## Can two different mixtures of donor spin states be the same quantum state?

I describe the electron spin of a phosphorus donor in silicon, at 1 T and 1.5 K, as a spin 1/2 in thermal equilibrium. One recipe prepares each spin up or down with Boltzmann probabilities. Another prepares each spin in one of two tilted superpositions, with probability 1/2 each. Can both recipes give the same density operator? How pure is that state, and where does the Bloch ball come from?

---

## Answer

Yes, for a suitable tilt, which Problem 6 derives. The chain below builds the density operator, its purity and the Bloch ball, and then applies them to your spin.

**Conventions.** The Hilbert space has finite dimension $d$. Kets are normalised, and an ensemble is a finite list of kets $|\psi_i\rangle$ with probabilities $p_i\ge 0$, $\sum_i p_i=1$. "Positive" means $\langle\phi|\rho|\phi\rangle\ge 0$ for every $|\phi\rangle$.

### Problem 1: from ensemble to operator

Show that the mean of every observable $A$ over the ensemble is $\mathrm{Tr}(\rho A)$ with
$$\rho=\sum_i p_i|\psi_i\rangle\langle\psi_i| .$$
Show that $\rho$ is Hermitian, positive and of unit trace, and that every operator with these three properties comes from an ensemble.

**Solution.** Averaging the quantum expectation values gives
$$\overline{A}=\sum_i p_i\langle\psi_i|A|\psi_i\rangle=\sum_i p_i\,\mathrm{Tr}\big(|\psi_i\rangle\langle\psi_i|A\big)=\mathrm{Tr}(\rho A).$$
Each projector is Hermitian and each $p_i$ is real, so $\rho^\dagger=\rho$. Further,
$$\langle\phi|\rho|\phi\rangle=\sum_i p_i|\langle\psi_i|\phi\rangle|^2\ge 0,\qquad \mathrm{Tr}\,\rho=\sum_i p_i=1 .$$

Conversely, the spectral theorem writes a Hermitian $\rho$ as $\sum_k\lambda_k|k\rangle\langle k|$ with orthonormal $|k\rangle$. Positivity gives $\lambda_k\ge 0$, and unit trace gives $\sum_k\lambda_k=1$. The eigenvectors, weighted by the eigenvalues, therefore form an ensemble for $\rho$.

### Problem 2: bounds on the purity

Prove $1/d\le\mathrm{Tr}\,\rho^2\le 1$ and find the states that reach each bound. Express the purity through the overlaps of the ensemble kets.

**Solution.** In the eigenbasis $\mathrm{Tr}\,\rho^2=\sum_k\lambda_k^2$, with $0\le\lambda_k\le 1$. For the upper bound,
$$1-\mathrm{Tr}\,\rho^2=\sum_k\lambda_k(1-\lambda_k)\ge 0 .$$
Equality requires every $\lambda_k$ to be 0 or 1. Since they sum to 1, one of them is 1 and the rest vanish, so $\rho=|k\rangle\langle k|$ is pure. Every pure state has $\rho^2=\rho$ and reaches the bound.

For the lower bound,
$$\sum_k\Big(\lambda_k-\frac1d\Big)^2=\mathrm{Tr}\,\rho^2-\frac2d+\frac1d=\mathrm{Tr}\,\rho^2-\frac1d\ge 0 ,$$
with equality exactly for $\rho=\mathbb 1/d$.

Inserting the ensemble form of $\rho$ twice gives
$$\mathrm{Tr}\,\rho^2=\sum_{i,j}p_ip_j|\langle\psi_i|\psi_j\rangle|^2 .$$
The kets need not be orthogonal here, so the $p_i$ need not be eigenvalues of $\rho$.

### Problem 3: pure states are the extreme points

Show that the density operators form a convex set. A point of this set is extreme if it cannot be written as $t\rho_1+(1-t)\rho_2$ with $0<t<1$ and $\rho_1\ne\rho_2$ in the set. Show that the extreme points are the pure states.

**Solution.** Hermiticity, positivity and unit trace all survive the mixture $t\rho_1+(1-t)\rho_2$ with $0\le t\le 1$, so the set is convex. Expanding the square gives
$$\mathrm{Tr}\,[t\rho_1+(1-t)\rho_2]^2=t\,\mathrm{Tr}\,\rho_1^2+(1-t)\,\mathrm{Tr}\,\rho_2^2-t(1-t)\,\mathrm{Tr}(\rho_1-\rho_2)^2 .$$
For $\rho_1\neq\rho_2$ and $0<t<1$ the last term is strictly negative, because $\rho_1-\rho_2$ is Hermitian and nonzero. The first two terms add up to at most 1. The mixture then has purity below 1, so a pure state admits no such decomposition and is extreme.

If $\rho$ is not pure, it has an eigenvalue $\lambda_1$ with $0<\lambda_1<1$, and
$$\rho=\lambda_1|1\rangle\langle1|+(1-\lambda_1)\rho',\qquad \rho'=\sum_{k\ge2}\frac{\lambda_k}{1-\lambda_1}|k\rangle\langle k| .$$
Here $\rho'$ is a density operator different from $|1\rangle\langle 1|$, so $\rho$ is not extreme.

### Problem 4: the Bloch ball

For $d=2$, show that every density operator is $\rho=\tfrac12(\mathbb 1+\mathbf r\cdot\boldsymbol\sigma)$ with real $\mathbf r$ and $|\mathbf r|\le 1$. Find its eigenvalues and purity. The Pauli matrices refer to the basis $|{\uparrow}\rangle,|{\downarrow}\rangle$, with $\sigma_z|{\uparrow}\rangle=|{\uparrow}\rangle$.

**Solution.** A Hermitian $2\times2$ matrix has four real parameters:
$$\begin{pmatrix}a&b-ic\\ b+ic&e\end{pmatrix}=\frac{a+e}{2}\mathbb 1+b\,\sigma_x+c\,\sigma_y+\frac{a-e}{2}\sigma_z .$$
Unit trace sets $a+e=1$. With $\mathbf r=(2b,2c,a-e)$ the stated form follows. From $\mathrm{Tr}(\sigma_i\sigma_j)=2\delta_{ij}$ one also gets $\mathbf r=\mathrm{Tr}(\rho\boldsymbol\sigma)$, the vector of mean Pauli values.

The anticommutators $\{\sigma_i,\sigma_j\}=2\delta_{ij}\mathbb 1$ give $(\mathbf r\cdot\boldsymbol\sigma)^2=|\mathbf r|^2\mathbb 1$. Since $\mathbf r\cdot\boldsymbol\sigma$ is traceless, its eigenvalues are $+|\mathbf r|$ and $-|\mathbf r|$. Hence
$$\lambda_\pm=\frac{1\pm|\mathbf r|}{2},\qquad \mathrm{Tr}\,\rho^2=\lambda_+^2+\lambda_-^2=\frac{1+|\mathbf r|^2}{2}.$$
Positivity is equivalent to $\lambda_-\ge0$, that is $|\mathbf r|\le1$. The states fill a ball. Its surface holds the pure states, and its centre is $\mathbb 1/2$.

Because $\mathbf r$ is linear in $\rho$, an ensemble has $\mathbf r=\sum_ip_i\mathbf r_i$, where $\mathbf r_i=\langle\psi_i|\boldsymbol\sigma|\psi_i\rangle$ is a unit vector.

### Problem 5: the donor spin in equilibrium

Model the donor electron as a spin 1/2 with an assumed isotropic $g=2$ and the Zeeman term as its whole Hamiltonian. The field $B=1$ T points along $+z$, and the spin is in canonical equilibrium at $T=1.5$ K.

(a) Find $\rho$, its Bloch vector and its purity.
(b) At what temperature would the purity be 0.99 in the same field?

**Solution.** (a) The electron's magnetic moment is antiparallel to its spin. With $\mu_B>0$,
$$H=\tfrac12 g\mu_BB\,\sigma_z,$$
so $|{\downarrow}\rangle$ is the ground state. The level splitting $g\mu_BB$ is 0.116 meV, and $k_BT$ is 0.129 meV. Define
$$x=\frac{g\mu_BB}{2k_BT},\qquad s=\tanh x .$$
Using $e^{-x\sigma_z}=\cosh x\,\mathbb 1-\sinh x\,\sigma_z$, whose trace is $2\cosh x$,
$$\rho=\frac{e^{-H/k_BT}}{\mathrm{Tr}\,e^{-H/k_BT}}=\tfrac12(\mathbb 1-s\,\sigma_z),\qquad \mathbf r=(0,0,-s).$$

| Quantity | Model value |
|---|---|
| $x$ | 0.448 |
| $s=\lvert\mathbf r\rvert$ | 0.420 |
| Population of $\lvert{\downarrow}\rangle$, $(1+s)/2$ | 0.710 |
| Population of $\lvert{\uparrow}\rangle$, $(1-s)/2$ | 0.290 |
| Purity, $(1+s^2)/2$ | 0.588 |

(b) Setting $(1+s^2)/2=P$ gives $s=\sqrt{2P-1}$, and therefore
$$T_P=\frac{g\mu_BB}{2k_B\,\mathrm{artanh}\sqrt{2P-1}} .$$
For $P=0.99$ this is 0.254 K. At fixed field, $\tanh x$ grows as $T$ falls, so cooling moves the Bloch vector from the interior towards the south pole. At any $T>0$ and finite $B$, $\tanh x<1$ and the model's state is mixed.

At 1.5 K the purity is only 0.588, against 0.99 at 0.254 K in the same field. The curve shows the purity $(1+s^2)/2$ as a function of temperature, with $B=1$ T and $g=2$ held fixed, and the vertical lines mark these two temperatures. Warming brings the purity down towards 1/2, its value at the centre of the Bloch ball.

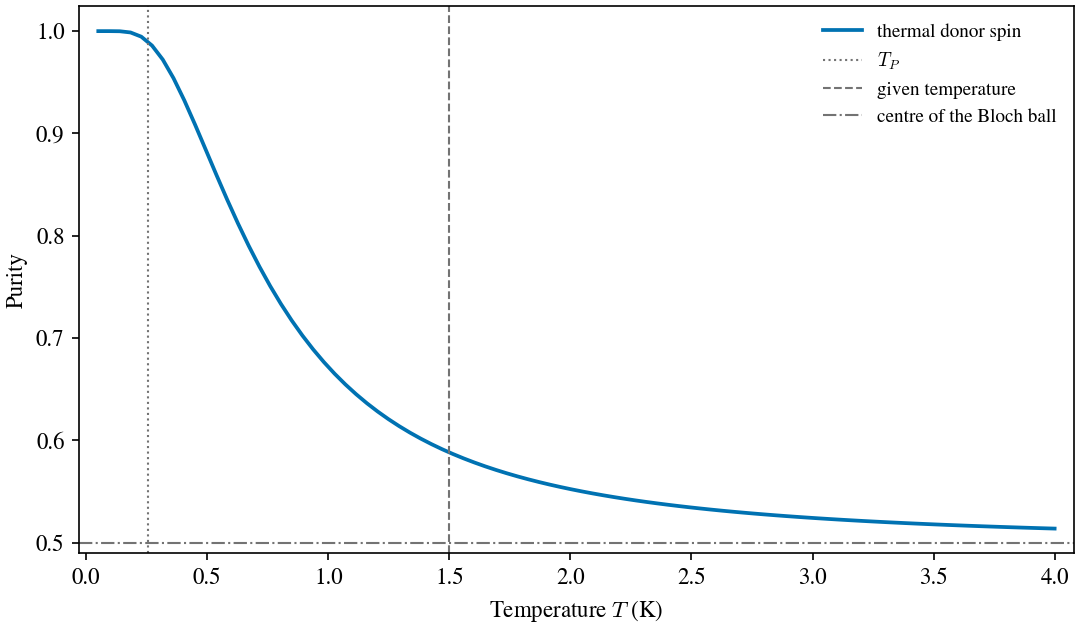

### Problem 6: two recipes, one state

Find two equally weighted superpositions of $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ that reproduce the thermal $\rho$. What distinguishes this recipe from the Boltzmann mixture of up and down?

**Solution.** By Problem 4, two unit Bloch vectors are needed whose average is $(0,0,-s)$. One choice is
$$\mathbf r_\pm=\big(\pm\sqrt{1-s^2},\,0,\,-s\big),$$
which belongs to the kets
$$|\chi_\pm\rangle=\sqrt{\tfrac{1+s}{2}}\,|{\downarrow}\rangle\pm\sqrt{\tfrac{1-s}{2}}\,|{\uparrow}\rangle .$$
In the equal mixture the cross terms cancel:
$$\tfrac12|\chi_+\rangle\langle\chi_+|+\tfrac12|\chi_-\rangle\langle\chi_-|=\tfrac{1+s}{2}|{\downarrow}\rangle\langle{\downarrow}|+\tfrac{1-s}{2}|{\uparrow}\rangle\langle{\uparrow}|=\rho .$$

The overlap is $\langle\chi_+|\chi_-\rangle=s$, so the formula of Problem 2 gives the purity $\tfrac14+\tfrac14+\tfrac12s^2=(1+s^2)/2$, in agreement with Problem 5.

By Problem 1, every observable of the spin has the same mean in both recipes. Applied to projectors, this makes all outcome probabilities equal, so no measurement on a single spin, without the preparation record, tells the recipes apart.

A record of which ket was prepared does distinguish them. Sorted by that record, the tilted recipe gives $\langle\sigma_x\rangle=\pm\sqrt{1-s^2}$, which is ±0.907 for your spin in this model. The up/down recipe gives $\langle\sigma_x\rangle=0$ in both groups. Once the record is discarded, both recipes are described by the same point of the Bloch ball, at distance 0.420 from its centre.